\section*{Flat Andreev bands at the edge of a nodal superconductor}

In the one-orbital superconductor with chiral symmetry defined by P1 and P2 below, the straight edge of P3 binds $|W(k_\parallel)|$ states of zero energy at each momentum $k_\parallel$ along the edge onto which no node projects. Here $W$ is a winding number of the bulk Hamiltonian. This page defines $W$, reduces it to a sum over Fermi points, proves the counting rule and applies it to a $d_{x^2-y^2}$ layer whose edge is misoriented with respect to the crystal axes.

\subsection*{Premises and conventions}

\textbf{P1. Mean field.} Electrons occupy one orbital per site of a square lattice of spacing $a$. They pair in spin singlets, and the hopping is independent of spin. In the basis $(c_{\mathbf k\uparrow},c^\dagger_{-\mathbf k\downarrow})^T$ the Bogoliubov--de Gennes Hamiltonian is
\begin{equation}\label{eq:H}
H(\mathbf k)=\xi(\mathbf k)\,\tau_z+\Delta(\mathbf k)\,\tau_x ,
\end{equation}
where $\tau_{x,y,z}$ are Pauli matrices, $\xi$ is the band energy measured from the chemical potential and $\Delta$ is the pair potential. With $\mathbf k$ running over the whole zone this basis contains each electron mode once, so each eigenvector counts as one fermion mode.

\textbf{P2. Time reversal.} The hopping and pair amplitudes are real, of finite range and even in the separation of the sites. Hence $\xi$ and $\Delta$ are real, even trigonometric polynomials. The bulk energies are $\pm\sqrt{\xi^2+\Delta^2}$, and a \emph{node} is a point where $\xi=\Delta=0$. The nodes are taken to be isolated.

\textbf{P3. Edge.} The inward normal is $\mathbf e_\perp=(\cos\alpha,\sin\alpha)$ and the tangent is $\mathbf e_\parallel=(-\sin\alpha,\cos\alpha)$. The misorientation angle obeys $\tan\alpha=n/m$ with coprime integers $m\ge n\ge0$, and we call this the $(mn0)$ edge. With $s=m^2+n^2$, the sites $a(x,y)$ form rows labelled by $j=mx+ny$. The rows are a distance $d=a/\sqrt s$ apart and have period $L=a\sqrt s$. The sample consists of the rows $j\ge1$, and all amplitudes between these sites keep their bulk values.

We use the dimensionless momenta $\theta=k_\perp d$ and $K=k_\parallel L$, in terms of which
\begin{equation}\label{eq:coords}
k_xa=m\theta-\frac{nK}{s},\qquad k_ya=n\theta+\frac{mK}{s},\qquad K=(mk_y-nk_x)\,a .
\end{equation}
Raising $\theta$ by $2\pi$ adds the reciprocal lattice vector $(2\pi/a)(m,n)$, so a line of fixed $K$ is a closed loop in the Brillouin zone. A general reciprocal lattice vector $(2\pi/a)(g_1,g_2)$ changes $K$ by $2\pi(mg_2-ng_1)$. Because $m$ and $n$ are coprime, the bracket takes every integer value. The edge therefore conserves $K$ modulo $2\pi$, and the edge zone is $-\pi<K\le\pi$.

\subsection*{Step 1: chiral symmetry and the winding number}

The matrix $\Gamma=\tau_y$ anticommutes with both terms of \eqref{eq:H}, so $\Gamma H=-H\Gamma$. This is the chiral symmetry. The eigenvectors of $\Gamma$ with eigenvalues (chiralities) $\pm1$ are $\chi_\pm=(1,\pm i)^T/\sqrt2$, and multiplying out gives
\begin{equation}\label{eq:q}
H\chi_+=q\,\chi_-,\qquad H\chi_-=q^*\chi_+,\qquad q=\xi+i\Delta .
\end{equation}
Fix a value of $K$ whose loop contains no node. Then $q$ traces a closed curve in the complex plane that avoids the origin, and its winding number is the integer
\begin{equation}\label{eq:W}
W(K)=\frac1{2\pi i}\oint d\ln(\xi+i\Delta)
=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{\xi\Delta'-\Delta\xi'}{\xi^2+\Delta^2}\,d\theta .
\end{equation}
A prime denotes $\partial/\partial\theta$, and the loop is run towards increasing $k_\perp$. The second form follows because $\ln|q|$ returns to its starting value, which leaves the change of the phase $\beta=\arg q$. Reversing the loop or the sign of $\Delta$ reverses $W$ and preserves $|W|$.

The integral depends continuously on $K$ as long as the loop meets no node. A continuous integer is constant, so $W$ is constant on each interval between the projections of the nodes onto the edge zone.

\subsection*{Step 2: reduction to the Fermi points}

The Fermi points of the loop are the zeros of $\xi$, and we suppose that $\xi'\ne0$ at each of them. They are the points where $q$ crosses the imaginary axis, that is, where the continuous phase $\beta$ passes one of the levels $\pi/2+\pi\ell$ with integer $\ell$. These levels are $\pi$ apart, and $\beta$ gains $2\pi W$ in one period. The number of upward passages minus the number of downward passages is therefore $2W$.

The integrand of \eqref{eq:W} is $\beta'$, and at $\xi=0$ it reduces to $\beta'=-\xi'/\Delta$. A passage is thus upward when $\xi'$ and $\Delta$ have opposite signs, and downward when they have the same sign. Adding the passages gives
\begin{equation}\label{eq:fermi}
W(K)=-\frac12\sum_{\xi=0}\operatorname{sgn}\!\left(\frac{\partial\xi}{\partial k_\perp}\right)\operatorname{sgn}\Delta .
\end{equation}
A loop without Fermi points has $W=0$. For a loop that touches the Fermi curve away from a node, Step 1 shows that $W$ equals its value on the neighbouring loops.

\subsection*{Step 3: counting the edge states}

By P2 and \eqref{eq:coords}, $q$ is a finite sum of powers of $z=e^{i\theta}$:
\begin{equation}\label{eq:P}
q=\sum_{l=-N}^{N}q_l(K)\,z^l=z^{-N}P(z).
\end{equation}
Here $N$ is the largest number of row spacings that a bond spans, and $P$ is a polynomial without zeros on $|z|=1$. Let $Z$ be the number of its zeros in $|z|<1$, counted with multiplicity. By the argument principle $P$ winds $Z$ times round the origin, while $z^{-N}$ winds $-N$ times, so
\begin{equation}\label{eq:Z}
W=Z-N .
\end{equation}

The operator $\Gamma$ acts within each site, so it still anticommutes with the Hamiltonian after the rows $j\le0$ are removed. It therefore maps zero-energy states to zero-energy states, and these can be chosen with definite chirality. Let $n_\pm$ be the number of normalisable ones with chirality $\pm1$.

Take a state $e^{ik_\parallel\mathbf e_\parallel\cdot\mathbf R}\,\phi_j\,\chi_+$ on the sites $\mathbf R$ of row $j$. The factor $z^l$ in \eqref{eq:P} shifts the row index by $l$, so by \eqref{eq:q} the state has zero energy when
\begin{equation}\label{eq:rec}
\sum_{l=-N}^{N}q_l\,\phi_{j+l}=0\quad(j\ge1),\qquad \phi_{1-N}=\dots=\phi_0=0 .
\end{equation}
The $N$ boundary conditions express the absence of the removed rows. On sequences that start at $j=1-N$, define the shift $(S\phi)_j=\phi_{j+1}$. The recurrence then reads $P(S)\phi=0$.

Factorise $P=P_{\rm out}P_{\rm in}$, where $P_{\rm in}$ is the monic polynomial of degree $Z$ that holds the zeros inside the unit circle. Apart from a nonzero constant, $P_{\rm out}$ is a product of factors $z-z_b$ with $|z_b|>1$. On square-summable sequences $S$ has norm one, so the geometric series
\begin{equation}
(S-z_b)^{-1}=-\sum_{p=0}^{\infty}\frac{S^p}{z_b^{\,p+1}}
\end{equation}
converges. Hence $P_{\rm out}(S)$ is invertible, and for normalisable states the recurrence is equivalent to $P_{\rm in}(S)\phi=0$.

This is a recurrence of order $Z$: its first $Z$ entries are free and determine the rest. Each solution is a combination of terms $j^pz_i^{\,j}$, where $z_i$ is a zero of $P_{\rm in}$, and of sequences of finite support if $z=0$ is a zero. Since $|z_i|<1$, every solution decays into the bulk.

The boundary conditions in \eqref{eq:rec} set the first $N$ entries to zero. If $Z\le N$, the whole sequence vanishes. If $Z>N$, there remain $Z-N$ free entries. By \eqref{eq:Z}, $n_+=\max(W,0)$. For chirality $-1$ the same argument applies to $q^*$, whose winding number is $-W$, and gives $n_-=\max(-W,0)$. Together,
\begin{equation}\label{eq:count}
n_+-n_-=W(K),\qquad n_++n_-=|W(K)| .
\end{equation}
Between two projected nodes $W$ is constant, so these $|W|$ states have zero energy throughout the interval. They form the flat Andreev band.

The first equality in \eqref{eq:count} extends to edges that differ from P3. The block of the Hamiltonian that maps chirality $+1$ to $-1$ is a Toeplitz operator whose symbol $q$ does not vanish, so it is a Fredholm operator, with index $n_+-n_-$. A perturbation that has period $L$, anticommutes with $\Gamma$ and is confined to finitely many rows changes this block by an operator of finite rank. The Fredholm index is invariant under such a change, so at least $|W|$ zero-energy states remain. A real, spin-independent edge potential of this range and period is proportional to $\tau_z$ and meets these conditions.

\subsection*{Step 4: a $d_{x^2-y^2}$ layer at a general angle}

Write $X=k_xa$ and $Y=k_ya$, and take
\begin{equation}\label{eq:model}
\xi=-2t(\cos X+\cos Y)-\mu,\qquad \Delta=\frac{\Delta_0}{2}(\cos X-\cos Y),
\end{equation}
with $t>0$, $\Delta_0>0$ and $-4t<\mu<0$. The nodes lie at $(\pm k_0,\pm k_0)$, where
\begin{equation}\label{eq:k0}
\cos k_0a=-\frac{\mu}{4t},\qquad 0<k_0a<\frac\pi2 .
\end{equation}
The energy $\xi$ is negative at the zone centre, rises along each ray and is positive on the zone boundary, so the Fermi sea is a single pocket. With subscripts for derivatives and $\xi_{XY}=0$, the curvature of its boundary has the sign of
\begin{equation}
\xi_{XX}\xi_Y^2+\xi_{YY}\xi_X^2=8t^3(\cos X+\cos Y)(1-\cos X\cos Y).
\end{equation}
On the Fermi curve $\cos X+\cos Y=-\mu/2t$ lies between $0$ and $2$, so this is positive and the pocket is convex.

A straight line of fixed $K$ that cuts the pocket thus enters it once, at $\mathbf k_-$ with $\xi'<0$, and leaves it once, at $\mathbf k_+$ with $\xi'>0$. These two points contribute to \eqref{eq:fermi} the amount
\begin{equation}
w(K)=\tfrac12\left[\operatorname{sgn}\Delta(\mathbf k_-)-\operatorname{sgn}\Delta(\mathbf k_+)\right].
\end{equation}
Along the Fermi curve $\Delta$ changes sign at the four nodes. Hence $w\ne0$ when an arc joining $\mathbf k_-$ to $\mathbf k_+$ contains an odd number of nodes, and $w=0$ otherwise. By \eqref{eq:coords} the nodes project to $\pm K_1$ and $\pm K_2$, with
\begin{equation}\label{eq:K12}
K_1=(m-n)k_0a,\qquad K_2=(m+n)k_0a .
\end{equation}
The arc on the side of larger $K$ contains no node for $K>K_2$, one node for $K_1<K<K_2$ and two nodes for $|K|<K_1$. In the middle case it runs clockwise from $\mathbf k_-$ through $(-k_0,k_0)$ to $\mathbf k_+$. It passes from $|k_x|>|k_y|$, where $\Delta<0$, to $|k_y|>|k_x|$, where $\Delta>0$, so $w=-1$. Inversion of $\mathbf k$ exchanges entry and exit and preserves $\Delta$, so $w$ is odd in $K$:
\begin{equation}\label{eq:w}
w(K)=\begin{cases}-\operatorname{sgn}K, & K_1<|K|<K_2,\\ 0, & |K|<K_1\ \text{or}\ |K|>K_2 .\end{cases}
\end{equation}

In the extended zone there is a copy of the pocket at each reciprocal lattice vector. The centres project to $K=2\pi\nu$ with integer $\nu$, and copies with the same $\nu$ differ by whole periods of $\theta$. One period of the loop therefore counts each $\nu$ once:
\begin{equation}\label{eq:fold}
W(K)=\sum_{\nu=-\infty}^{\infty}w(K+2\pi\nu).
\end{equation}
The two windows in \eqref{eq:w} have opposite signs and the same length $2nk_0a$. The numbers of points $K+2\pi\nu$ that fall into two intervals of equal length differ by at most one, so $|W|\le1$ in this model.

An edge of length $\Lambda$ has allowed values of $k_\parallel$ spaced by $2\pi/\Lambda$. The number of zero-energy modes per unit length is therefore
\begin{equation}\label{eq:rho}
\rho=\frac1{2\pi L}\int_{-\pi}^{\pi}|W|\,dK\le\min\left(\frac1L,\ \frac{2k_0}{\pi}\sin\alpha\right).
\end{equation}
The first bound comes from $|W|\le1$. The second follows from the triangle inequality applied to \eqref{eq:fold}, the total window length $4nk_0a$ and $\sin\alpha=na/L$. It is reached when the two windows do not overlap after folding into the edge zone.

\subsection*{Step 5: the (100) and (110) edges}

For the (100) edge, $n=0$ and $K_1=K_2$. The windows are empty, so $W=0$ and there is no zero-energy bound state at any $K$ away from the projected nodes.

For the (110) edge, $K_1=0$ and $K_2=2k_0a<\pi$, so no folding occurs. Inserting \eqref{eq:coords} into \eqref{eq:model} gives
\begin{equation}
q=-A\cos\theta+iB\sin\theta-\mu,\qquad A=4t\cos\frac K2,\qquad B=\Delta_0\sin\frac K2 .
\end{equation}
For $B\ne0$ this is an ellipse centred at $-\mu$, run clockwise when $B>0$. It encloses the origin when $A>|\mu|$, which by \eqref{eq:k0} means $|K|<2k_0a$. The same inequality is the condition for the loop to cut the Fermi curve. Thus $W=-\operatorname{sgn}K$, and there is one zero-energy state, at every $K$ inside the projected Fermi sea except the projected node $K=0$.

Here $N=1$ and $P(z)=\tfrac12(B-A)z^2-\mu z-\tfrac12(A+B)$. For $-2k_0a<K<0$, equation \eqref{eq:Z} gives $Z=2$, so both zeros lie inside the unit circle. When they are distinct, the solution of \eqref{eq:rec} is
\begin{equation}
\phi_j\propto z_1^{\,j}-z_2^{\,j},\qquad z_{1,2}=\frac{\mu\pm\sqrt{\mu^2+B^2-A^2}}{B-A}.
\end{equation}

\subsection*{Numerical illustration: a misoriented edge of a model Bi$_2$Sr$_2$CaCu$_2$O$_8$ layer}

We represent one superconducting layer of Bi$_2$Sr$_2$CaCu$_2$O$_8$ by the model \eqref{eq:model}, with the assumed parameters $a=0.4$~nm, $t=200$~meV, $\mu=-200$~meV and $\Delta_0=40$~meV. All results below are those of this model. We choose the (210) edge, for which $\alpha=26.6^\circ$ and $L=0.894$~nm.

Equations \eqref{eq:k0} and \eqref{eq:K12} give $K_1=k_0a=1.32$ and $K_2=3k_0a=3.95$. Since $K_2>\pi$, the windows fold. The window with $w=+1$, shifted by $2\pi$, begins at $K_c=2\pi-K_2=2.33$ and cancels the window with $w=-1$ from there to the zone boundary. By \eqref{eq:fold},
\begin{equation}
W(K)=-\operatorname{sgn}K\quad\text{for}\quad 1.32<|K|<2.33,
\end{equation}
and $W=0$ in the other intervals of the edge zone.

The table evaluates \eqref{eq:fermi} at one momentum in each of the three intervals with $K>0$. The Fermi points are listed by increasing $\theta$, and the sign of $\xi'$ alternates along each list, starting with minus.

\begin{center}
\begin{tabular}{cllc}
\hline
$K$ & Fermi points $\theta$ & $\Delta$ at these points (meV) & $W$\\
\hline
$1$ & $-0.88,\ 0.81$ & $-25.4,\ -4.1$ & $0$\\
$2$ & $-2.89,\ -2.49,\ -0.85,\ 0.74$ & $29.8,\ 14.7,\ -30.0,\ 8.8$ & $-1$\\
$3$ & $-3.12,\ -1.93,\ -0.67,\ 0.65$ & $23.8,\ -19.7,\ -24.5,\ 20.8$ & $0$\\
\hline
\end{tabular}
\end{center}

The integral \eqref{eq:W} gives the same three integers. At $K=1$ the pair potential has the same sign at entry and exit. At $K=2$ it changes sign across one of the two pockets that the loop cuts, which produces one zero-energy state. At $K=3$ it changes sign across both pockets, in opposite senses, and the contributions cancel.

The flat band covers a fraction $f=(K_c-K_1)/\pi=0.322$ of the edge zone, so \eqref{eq:rho} gives $\rho=f/L=0.360$ modes per nm. The cancellation puts this below the bound $(2k_0/\pi)\sin\alpha=0.938$ per nm. The same model layer has $\sqrt2\,k_0/\pi=1.48$ zero-energy modes per nm on a (110) edge and none on a (100) edge.

The density $\rho$ of zero-energy modes is plotted against the chemical potential for the (110) and (210) edges, at fixed $t=200$~meV and $a=0.4$~nm. On the (210) edge it coincides with the bound $(2k_0/\pi)\sin\alpha$ up to $\mu=-2t=-400$~meV, where $K_2$ reaches $\pi$. Beyond this point the folded windows cancel over a growing range and $\rho$ falls to zero as $\mu\to0$, whereas on the (110) edge, where no folding occurs, it keeps rising.

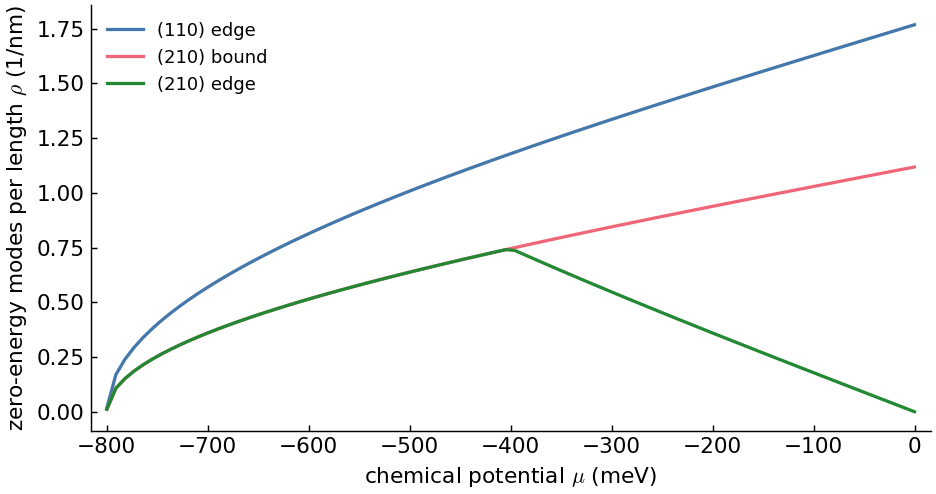

